## Pressure decay along a getter-coated tube

A long circular tube has radius $r$, length $L$ and a wall that captures a molecule with probability $s$ at each hit. In the limit of small $s$, the pressure in it varies over the length

$$\lambda=\frac{2r}{\sqrt{3s}} .$$

If the far end is closed, the pressure at the open end exceeds that at the closed end by the factor $\cosh(L/\lambda)$. Both results are derived below from the flights of single molecules between wall hits.

### Premises and conventions

1. The axis runs from $x=0$ (open end) to $x=L$ (closed end). The wall has the uniform temperature $T$.
2. The flow is molecular: molecules fly straight from wall to wall without meeting each other.
3. At each hit a molecule is captured with probability $s$. This probability is the same everywhere on the tube wall and does not depend on the angle of incidence, the speed or the amount already captured.
4. A molecule that is not captured leaves diffusely. Its direction follows the cosine law and is independent of its earlier path.
5. The wall releases no gas of its own and no captured gas. The state is steady.
6. The pressure at $x=0$, just inside the tube, is held at $p_0$. The cap at $x=L$ returns every molecule that reaches it.
7. The results are taken to leading order for $s\to0$ at fixed $r$ and fixed $L/\lambda$, so that $\lambda/r$ and $L/r$ both grow without bound. The flux law of an infinite tube is applied up to both ends.

Let $J(x)$ be the number of wall hits per unit area and time. The local pressure $p(x)$ is defined as the pressure of an equilibrium gas at temperature $T$ that gives the same hit rate. For molecules of mass $m$,

$$J=\frac{p}{\sqrt{2\pi m k_BT}}=\frac{n\bar v}{4},\qquad n=\frac{p}{k_BT},\qquad \bar v=\sqrt{\frac{8k_BT}{\pi m}} .$$

Since $T$ is uniform, $p$ and $J$ are proportional, and ratios of $p$ equal ratios of $J$.

### Step 1: the axial hop between two wall hits

Consider a molecule leaving a point of the wall. Its direction is described by the angle $\theta$ out of the cross-sectional plane and by the angle $\psi$ between its projection on that plane and the inward normal. Both angles run from $-\pi/2$ to $\pi/2$. The components of the unit direction vector are

- $\cos\theta\cos\psi$ along the inward normal,
- $\cos\theta\sin\psi$ along the circumference,
- $\sin\theta$ along the axis.

The solid angle element is $\cos\theta\,d\theta\,d\psi$. The cosine law weights it with the normal component divided by $\pi$, so the probability of a direction is

$$dP=\frac{1}{\pi}\cos^2\theta\,\cos\psi\;d\theta\,d\psi .$$

Its integral is $\frac1\pi\cdot\frac{\pi}{2}\cdot2=1$, as required.

In projection on the cross-section, the flight is a chord of a circle of radius $r$ that makes the angle $\psi$ with the normal. Its length is $2r\cos\psi$. The flight therefore has length $\ell$ and axial displacement $z$ given by

$$\ell=\frac{2r\cos\psi}{\cos\theta},\qquad z=\ell\sin\theta=2r\cos\psi\,\tan\theta .$$

Since $dP$ is even in $\theta$ and $z$ is odd, hops to the left and to the right are equally likely. The mean square hop is

$$\langle z^2\rangle=\frac{4r^2}{\pi}\int_{-\pi/2}^{\pi/2}\cos^3\psi\,d\psi\int_{-\pi/2}^{\pi/2}\sin^2\theta\,d\theta
=\frac{4r^2}{\pi}\cdot\frac43\cdot\frac{\pi}{2}=\frac{8r^2}{3}.$$

The mean flight length follows from the same distribution:

$$\langle\ell\rangle=\frac{2r}{\pi}\int_{-\pi/2}^{\pi/2}\cos^2\psi\,d\psi\int_{-\pi/2}^{\pi/2}\cos\theta\,d\theta=2r .$$

### Step 2: the net flux through a cross-section

Let $w(z)$ be the probability density of the hop $z$. It is even, and by Step 1

$$\int_0^\infty z^2w(z)\,dz=\frac12\langle z^2\rangle=\frac{4r^2}{3}.$$

A wall ring of width $dx'$ at $x'$ sends out $2\pi r(1-s)J(x')\,dx'$ molecules per unit time. Those that start at $x-y$ and hop by $+z$ cross the section at $x$ to the right if $0<y<z$. Those that hop by $-z$ cross it to the left if they start between $x$ and $x+z$; these starting points can be written $x-y+z$ with the same range of $y$. The net number of molecules crossing to the right per unit time is therefore

$$\Phi(x)=2\pi r(1-s)\int_0^\infty dz\,w(z)\int_0^z dy\,\bigl[J(x-y)-J(x-y+z)\bigr].$$

Now write $J(x)=f(X)$ with $X=x/\lambda$, where $f$ has a continuous slope bounded by a constant $M$. For the infinite-tube flux law, $f$ is continued beyond the ends with the same property. The bracket becomes

$$J(x-y)-J(x-y+z)=-\frac1\lambda\int_0^z f'\!\left(X+\frac{t-y}{\lambda}\right)dt .$$

For a fixed hop $z$ and $\lambda\to\infty$, the argument of $f'$ tends to $X$. Thus $\lambda$ times the inner integral over $y$ tends to $-z^2f'(X)$. Its magnitude never exceeds $Mz^2$, and $z^2w(z)$ has a finite integral. By the dominated convergence theorem the limit may be taken under the integral over $z$. With $1-s\to1$ and $f'(X)/\lambda=dJ/dx$, the leading-order flux is

$$\Phi=-2\pi r\cdot\frac{4r^2}{3}\,\frac{dJ}{dx}=-\frac{8\pi r^3}{3}\,\frac{dJ}{dx}
=-\frac{2\pi r^3\bar v}{3}\,\frac{dn}{dx}.$$

The last form follows from $J=n\bar v/4$.

### Step 3: balance between flow and capture

In the steady state, the molecules that enter a section $x_1<x<x_2$ and do not leave it are captured on its wall:

$$\Phi(x_1)-\Phi(x_2)=2\pi r s\int_{x_1}^{x_2}J(x)\,dx .$$

Inserting the flux law gives

$$\frac{8\pi r^3}{3}\bigl[J'(x_2)-J'(x_1)\bigr]=2\pi r s\int_{x_1}^{x_2}J(x)\,dx .$$

The right side is differentiable with respect to $x_2$, so the left side is too. Differentiating, dividing by $8\pi r^3/3$ and replacing $J$ by the proportional quantity $p$ yields

$$\frac{d^2p}{dx^2}=\frac{3s}{4r^2}\,p=\frac{p}{\lambda^2},\qquad \lambda=\frac{2r}{\sqrt{3s}} .$$

The molecular speed has cancelled, because it multiplies the axial flow and the capture rate alike. The mass and the temperature can affect $\lambda$ only through $s$.

### Step 4: the closed far end

The general solution can be written

$$p(x)=A\cosh\frac{L-x}{\lambda}+B\sinh\frac{L-x}{\lambda}.$$

The cap returns every molecule, so $\Phi(L)=0$ and hence $p'(L)=0$. Since $p'(L)=-B/\lambda$, this requires $B=0$. The condition $p(0)=p_0$ then fixes $A=p_0/\cosh(L/\lambda)$, and

$$p(x)=p_0\,\frac{\cosh[(L-x)/\lambda]}{\cosh(L/\lambda)} .$$

At the closed end the numerator is 1. The ratio of the end pressures is therefore

$$\boxed{\frac{p(0)}{p(L)}=\cosh\frac{L}{\lambda}=\cosh\!\left(\frac{L\sqrt{3s}}{2r}\right)}$$

For $L\to\infty$ at fixed $x$, the profile tends to $p_0e^{-x/\lambda}$. This identifies $\lambda$ as the distance over which the pressure falls by the factor $e$ in a semi-infinite tube.

### Step 5: the gas taken in at the open end

The slope of the profile at $x=0$ gives the inflow

$$\Phi(0)=\frac{2\pi r^3\bar v}{3\lambda}\,n_0\tanh\frac{L}{\lambda},\qquad n_0=\frac{p_0}{k_BT}.$$

The total capture rate on the wall, found by integrating the profile, is

$$2\pi r s\,\frac{\bar v}{4}\int_0^L n(x)\,dx=\frac{\pi r s\bar v}{2}\,\lambda\,n_0\tanh\frac{L}{\lambda}.$$

The two expressions agree because $\lambda^2=4r^2/(3s)$. Dividing the inflow by $n_0$ gives the pumping speed of the tube, referred to the pressure just inside its open end:

$$S=\frac{2\pi r^3\bar v}{3\lambda}\tanh\frac{L}{\lambda}.$$

### Numerical illustration: hydrogen in a coated beam pipe

The model system is a beam pipe coated with a titanium-zirconium-vanadium getter and closed at one end by an uncoated cap. Its radius is 30 mm and its length is 2 m. Hydrogen molecules of mass 2.016 amu are present at 300 K, with 1.0 × 10⁻⁷ Pa at the open end. The capture probability is an assumed parameter, $s=$ 0.005.

The decay length is

$\lambda=2r/\sqrt{3s}=$ 490 mm.

Hence $r/\lambda=$ 0.061 and $L/\lambda=$ 4.08. The pressure ratio between the open and the closed end is

$p(0)/p(L)=\cosh(L/\lambda)=$ 29.7.

The profile of Step 4 gives the following pressures.

| Distance from open end (m) | Pressure (Pa) |
|---|---|
| 0 | 1.00 × 10⁻⁷ |
| 0.50 | 3.61 × 10⁻⁸ |
| 1.0 | 1.32 × 10⁻⁸ |
| 1.5 | 5.29 × 10⁻⁹ |
| 2.0 | 3.37 × 10⁻⁹ |

With $\bar v=$ 1780 m/s, the pumping speed at the open end is $S=$ 0.205 m³/s.

The premise of molecular flow can be tested within a hard-sphere model. For an assumed collision diameter $d=$ 0.3 nm, the mean free path between molecular collisions at the open end is $k_BT/(\sqrt2\,\pi d^2p_0)=$ 1.0 × 10⁵ m. In an infinite tube, a molecule leaving the wall makes $1/s$ flights on average before capture, each of mean length $2r$. Its mean total path is thus $2r/s=$ 12 m, less than a thousandth of the mean free path.

The pressure ratio depends strongly on the assumed capture probability. If $s$ is reduced to a quarter, $\lambda$ doubles and the ratio of the end pressures in the same pipe falls from 29.7 to 3.92.

The plot below shows the pressure along this pipe for $s=$ 0.005 and for a quarter of that value, with $r=$ 30 mm, $L=$ 2 m and the pressure at the open end held fixed, together with the exponential $p_0e^{-x/\lambda}$ of a semi-infinite tube for the larger $s$. Near the open end the profile for the larger $s$ follows the exponential, but towards the cap it levels off and stays above it. With the smaller $s$ the pressure falls much less over the same length.

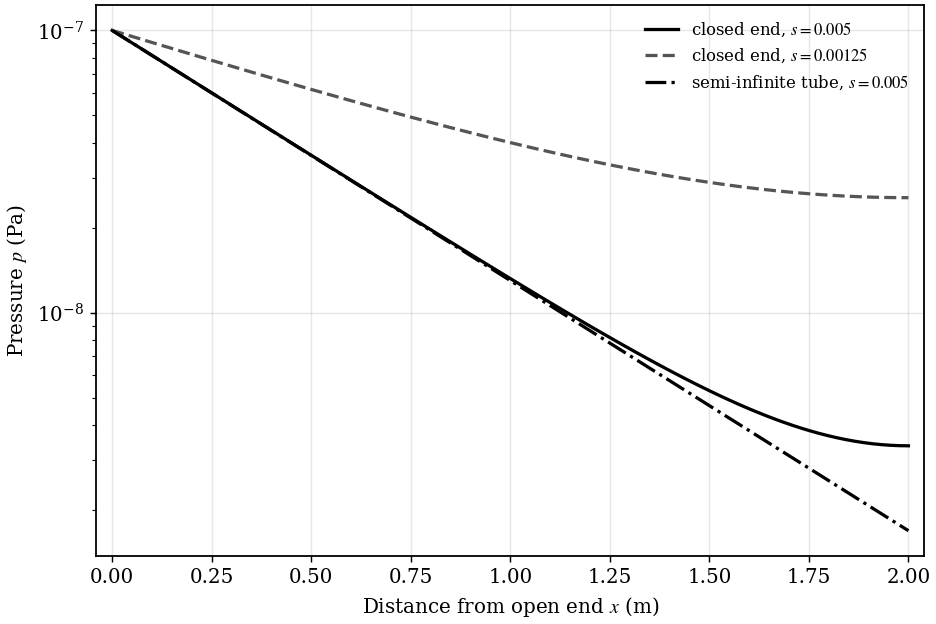

